Appendix: Closed decay law for linear plus bimolecular recombination

1. Premises and notation

A uniformly excited semiconductor layer holds equal excess densities of electrons and holes, both written n(t). The excitation ends at t = 0 and leaves n(0) = N₀ > 0. The following premises define the model.

(a) The excess density is uniform over the layer, and no carriers cross its boundaries. Transport terms are then absent from the balance.

(b) Recombination through deep levels removes excess pairs at the rate k n per unit volume, with a constant k ≥ 0.

(c) Band-to-band recombination has the net rate B(n_e n_h − n_e0 n_h0), with a constant B > 0. Here n_e and n_h are the total electron and hole densities, and n_e0 and n_h0 are their equilibrium values.

(d) No other recombination process acts, and no external generation takes place after t = 0.

With n_e = n_e0 + n and n_h = n_h0 + n, the net rate in (c) becomes

B[(n_e0 + n)(n_h0 + n) − n_e0 n_h0] = B(n_e0 + n_h0) n + B n².

The first term on the right is linear in n and joins the deep-level term. With

A = k + B(n_e0 + n_h0),

the balance of excess pairs reads

dn/dt = −A n − B n², n(0) = N₀.   (1)

The equilibrium densities are positive, so A > 0. The coefficient A has the unit 1/s, and B has the unit cm³/s. The linear lifetime is τ = 1/A. It contains the deep-level part and the part due to the equilibrium carriers. The dimensionless number

r = B N₀/A   (2)

is the ratio of the quadratic to the linear recombination rate at t = 0.

2. Sign and duration of the solution

The derivation below divides by n, so n must be shown to stay positive. The right-hand side of (1) is a polynomial in n and therefore continuously differentiable. By the uniqueness theorem for ordinary differential equations, two different solutions cannot meet at a finite time. The constant n = 0 is a solution. A solution that starts at N₀ > 0 therefore cannot reach zero at a finite time, and n(t) > 0 follows.

For n > 0 both terms on the right of (1) are negative, so n decreases. The solution stays between 0 and N₀. Being bounded, it continues to all t ≥ 0.

3. Reduction to a linear equation

Let u = 1/n, which is defined because n > 0. The chain rule and (1) give

du/dt = −(1/n²) dn/dt = (A n + B n²)/n² = A/n + B.

Hence

du/dt = A u + B, u(0) = 1/N₀.   (3)

The quadratic loss has become a constant source term. Multiplication of (3) by exp(−At) and use of the product rule give

d/dt [u exp(−At)] = (du/dt − A u) exp(−At) = B exp(−At).

Integration from 0 to t yields

u(t) exp(−At) − 1/N₀ = (B/A)[1 − exp(−At)].

Solving for u gives

u(t) = exp(At) {1/N₀ + (B/A)[1 − exp(−At)]}.

The reciprocal, with numerator and denominator multiplied by A N₀, is the decay law:

n(t) = A N₀ exp(−At) / {A + B N₀[1 − exp(−At)]}.   (4)

4. Check by substitution

Write E = exp(−At) and D = A + B N₀(1 − E), so that n = A N₀ E/D. The derivatives are dE/dt = −A E and dD/dt = A B N₀ E. The quotient rule then gives

dn/dt = −A n − n (dD/dt)/D = −A n − n (A B N₀ E/D).

The last bracket equals B n, which restores −A n − B n². At t = 0, E = 1 and D = A, so n(0) = N₀. Equation (4) thus satisfies both the differential equation and the initial condition.

5. Limiting forms

For B → 0 at fixed A, the denominator of (4) tends to A, and

n(t) → N₀ exp(−At).

This is the decay with the linear channel alone.

For A → 0 at fixed B and t, division of numerator and denominator by A produces the factor [1 − exp(−At)]/A, which tends to t. Therefore

n(t) → N₀/(1 + B N₀ t).

This is the solution of dn/dt = −B n², as integration of d(1/n)/dt = B confirms. Here A is treated as an independent mathematical parameter.

For N₀ → ∞ at fixed t > 0, the term with B N₀ dominates the denominator, and

n(t) → A exp(−At)/{B[1 − exp(−At)]} = (A/B)/[exp(At) − 1].

The density at a fixed later time therefore has a finite limit as the initial excitation grows.

6. The late tail and its apparent initial density

Multiplication of (4) by exp(At) gives

n(t) exp(At) = A N₀/{A + B N₀[1 − exp(−At)]}.

As t → ∞, exp(−At) → 0, and the right-hand side tends to

N_app = A N₀/(A + B N₀) = N₀/(1 + B N₀/A) = N₀/(1 + r).   (5)

The late tail is thus

n_tail(t) = N_app exp(−At),

in the sense that n(t)/n_tail(t) → 1. On a plot of ln n against t, the tail is a straight line of slope −A. Its extension back to t = 0 meets the vertical axis at ln N_app, which lies below ln N₀ by ln(1 + r).

The reciprocal of (5) separates the two contributions:

1/N_app = 1/N₀ + B/A.   (6)

Since 1/N₀ > 0, N_app is smaller than A/B for every finite N₀, and it approaches A/B as N₀ → ∞. Equation (6) also gives B = A(1/N_app − 1/N₀). Within the model, the slope and the intercept of the tail, together with N₀, determine both rate coefficients.

7. Distance from the tail at finite time

Equation (3) can be written as

d(u + B/A)/dt = A(u + B/A).

The sum u + B/A therefore grows exactly as exp(At). Its initial value is 1/N₀ + B/A = 1/N_app by (6). Taking reciprocals gives

n/(1 + B n/A) = N_app exp(−At) = n_tail(t).

Division by n_tail and multiplication by 1 + B n/A give

n(t)/n_tail(t) = 1 + B n(t)/A.   (7)

The relative excess over the tail equals the instantaneous ratio of the quadratic to the linear rate. It decreases with time because n decreases.

Let ε > 0 be the accepted relative excess, with ε < r. The excess starts at r, and it reaches ε when n = εA/B. At that moment (7) gives n_tail = εA/[B(1 + ε)]. Setting this equal to N_app exp(−At) and using B N_app/A = r/(1 + r) gives

exp(−At) = ε(1 + r)/[r(1 + ε)].

The time after which the relative excess stays below ε is therefore

t_ε = (1/A) ln{r(1 + ε)/[ε(1 + r)]}.   (8)

The condition ε < r makes the argument of the logarithm larger than 1, so t_ε is positive.

8. Half-decay time and carrier budget

The time t_h at which n = N₀/2 follows from the same exponential growth of u + B/A. At that time u = 2/N₀, hence

exp(At_h) = (2/N₀ + B/A)/(1/N₀ + B/A) = (2 + r)/(1 + r),

t_h = (1/A) ln[(2 + r)/(1 + r)].   (9)

For B → 0 this becomes (ln 2)/A, the half-decay time of a pure exponential.

The intercept also records the total quadratic loss. Division of (1) by n gives d(ln n)/dt = −A − B n. Integration from 0 to t yields

n(t) = N₀ exp(−At) exp[−B ∫₀ᵗ n(t′) dt′].

Comparison with the late tail shows that

B ∫₀^∞ n dt = ln(N₀/N_app) = ln(1 + r).

The number of pairs per unit volume removed by the linear channel is A ∫₀^∞ n dt. Divided by N₀, it gives the linear fraction

f_lin = (A/B N₀) ln(1 + r) = ln(1 + r)/r,   (10)

where A/B N₀ denotes A/(B N₀). Since n tends to zero, every initial excess pair is removed by one of the two channels. The quadratic fraction is therefore 1 − f_lin.

9. Numerical illustration

Consider a model drift layer of the 4H-SiC kind, excited to N₀ = 10¹⁸ cm⁻³. The linear lifetime is given as τ = 10⁻⁶ s, so A = 1.00 × 10⁶ s⁻¹. The bimolecular coefficient is an assumed parameter, B = 2 × 10⁻¹² cm³/s. The results below belong to this model layer.

The initial rate ratio from (2) is

r = B N₀ τ = 2.

Equation (5) gives the apparent initial density

N_app = N₀/(1 + r) = 3.33 × 10¹⁷ cm⁻³.

An extrapolation of the late exponential to t = 0 thus returns a density smaller than the actual N₀ by the factor 3. The upper bound of N_app for arbitrarily strong excitation is A/B = 5.00 × 10¹⁷ cm⁻³.

Equation (4) and the tail formula give the following densities:

t = τ: n = 1.62 × 10¹⁷ cm⁻³, n_tail = 1.23 × 10¹⁷ cm⁻³
t = 2τ: n = 4.96 × 10¹⁶ cm⁻³, n_tail = 4.51 × 10¹⁶ cm⁻³
t = 4τ: n = 6.18 × 10¹⁵ cm⁻³, n_tail = 6.11 × 10¹⁵ cm⁻³

The half-decay time from (9) is t_h = 2.88 × 10⁻⁷ s. For an accepted relative excess ε = 0.05, equation (8) gives t_ε = 2.64 × 10⁻⁶ s. A fit of the tail that starts at t_ε or later uses data whose excess over the limiting exponential is at most ε.

The approach of the decay law (4) to its late tail is plotted against t/τ for the model layer, with N₀ = 10¹⁸ cm⁻³, τ = 10⁻⁶ s and B = 2 × 10⁻¹² cm³/s held fixed. On the logarithmic density axis the tail is a straight line that starts at N_app, and the full solution falls from N₀ toward it from above. The vertical line marks t_ε for ε = 0.05, where the two curves nearly coincide.

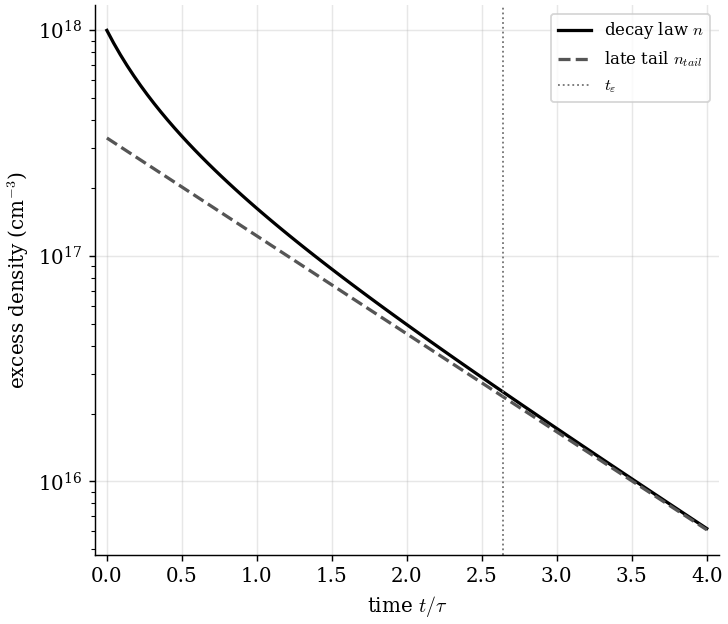

By (10), the linear channel removes the fraction 0.549 of the initial excess pairs, and the quadratic channel removes the fraction 0.451. The late slope gives the linear lifetime τ, while the lowered intercept N_app carries the effect of the earlier quadratic loss.